Series bimorph: the uniform-field assumption

**The result under comment.** Two equal, oppositely poled layers form a clamped strip of total thickness h, width w and length L, with voltage V across the whole stack. The free tip deflection and blocking force are, in magnitude,

δ₀ = 3dV L²/(2h²),  F₀ = 3Y w h dV/(8L).

Here d = |d₃₁|, and Y is Young's modulus at constant field. Premises: linear material, small slopes, plane sections, and no stress except T along the length.

**At "the field is V/h".** This is the assumption to examine. Let z run from −h/2 to h/2, with E along +z and V = ∫E dz. Put p = +1 in the upper layer and p = −1 in the lower, so that the piezoelectric coefficient is pd. With strain κz,

T = Y(κz − p d E),  D = p d T + εE,

where ε is the permittivity at constant stress. Positive κ bends the tip towards −z, the direction in which δ is counted. Setting E = V/h in T gives δ₀ and F₀. But T varies with z, so a uniform E would make D vary too.

**Why D may not vary.** Take h ≪ L, treat D as purely along z, and let there be no free charge in the layers or at their interface. Gauss's law then makes D independent of z. Eliminating T, with k² = d²Y/ε < 1,

D = dYκ|z| + ε(1 − k²)E.

The mean of |z| is h/4, and the mean of E is V/h. Hence

E(z) = V/h + dYκ(h/4 − |z|)/[ε(1 − k²)].

The voltage fixes the mean field, while bending redistributes it.

**At the moment balance.** T is odd in z, so the net axial force vanishes. The moment is

M = w∫T z dz = Bκ − Y w h dV/4,

B = Y w h³/(12r),  r = (1 − k²)/(1 − 3k²/4).

For a free strip M = 0, so κ = 3dV r/h² and

δ = κL²/2 = r δ₀ = δ₀(1 − k²/4 + …).

The first correction is therefore a relative reduction of k²/4.

**At the blocking force.** A tip force F towards +z gives M = −F(L − x) at distance x from the clamp. Zero tip deflection requires δ = FL³/(3B). Since δ carries a factor r and B a factor 1/r,

F = 3Bδ/L³ = F₀.

Within these premises the redistributed field lowers the free deflection and leaves the blocking force unchanged.

**How large is it?** Take a model bimorph of two oppositely poled nitride films, with h = 1 µm, w = 20 µm, L = 200 µm and V = 5 V. The assumed material parameters are d = 8 pm/V, Y = 250 GPa and ε/ε₀ = 16. They give:

• k² = 0.113
• first correction to δ: −2.82 %
• full correction to δ, from r − 1: −3.08 %
• δ₀ = 2.40 µm, lowered to δ = 2.33 µm
• F = F₀ = 375 nN

These values belong to the model. The full reduction exceeds the first-order one because 1 − r = (k²/4)/(1 − 3k²/4).

How far does the first correction suffice as the coupling grows? The plot shows the full relative reduction of the free deflection, 1 − r, and its first-order form k²/4 against k², on which alone both depend. They lie close together at the model's k² = 0.113, but at k² = 1/2 the full reduction is 20 % and the first-order one only 12.5 %.

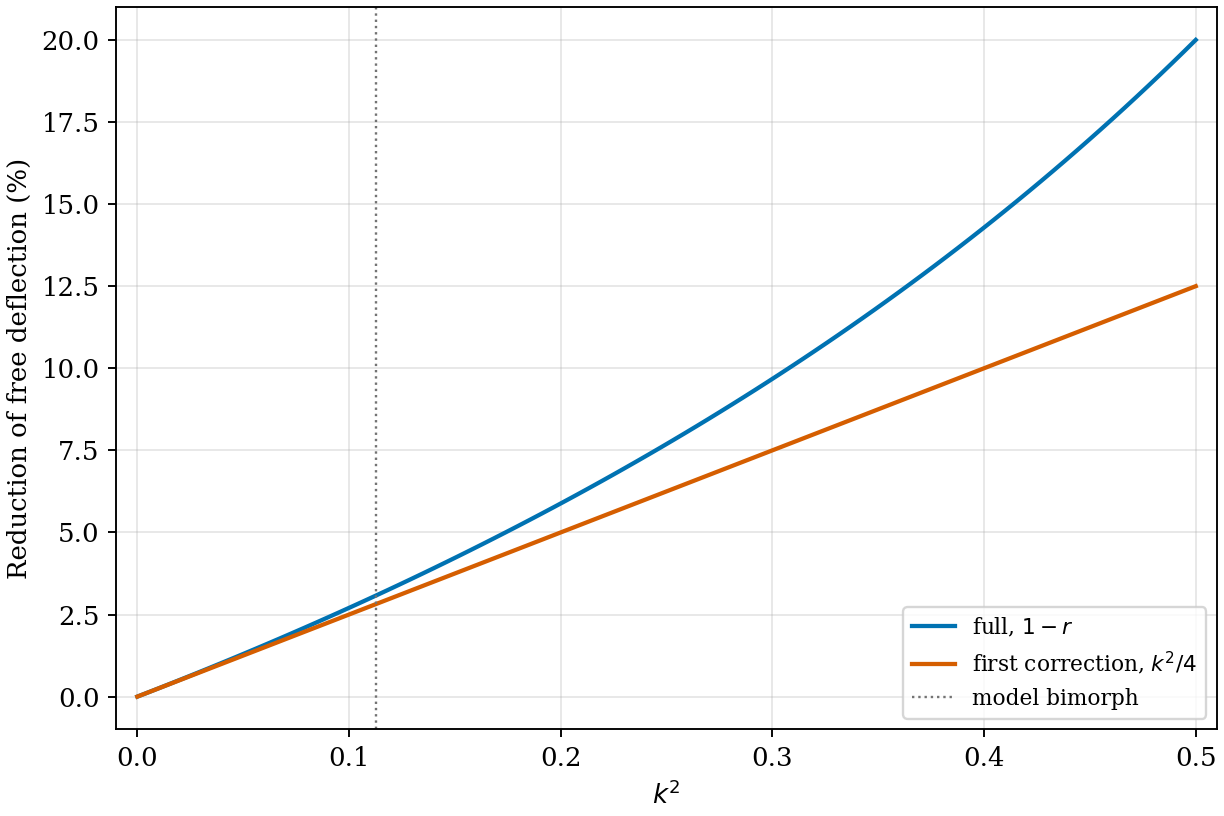

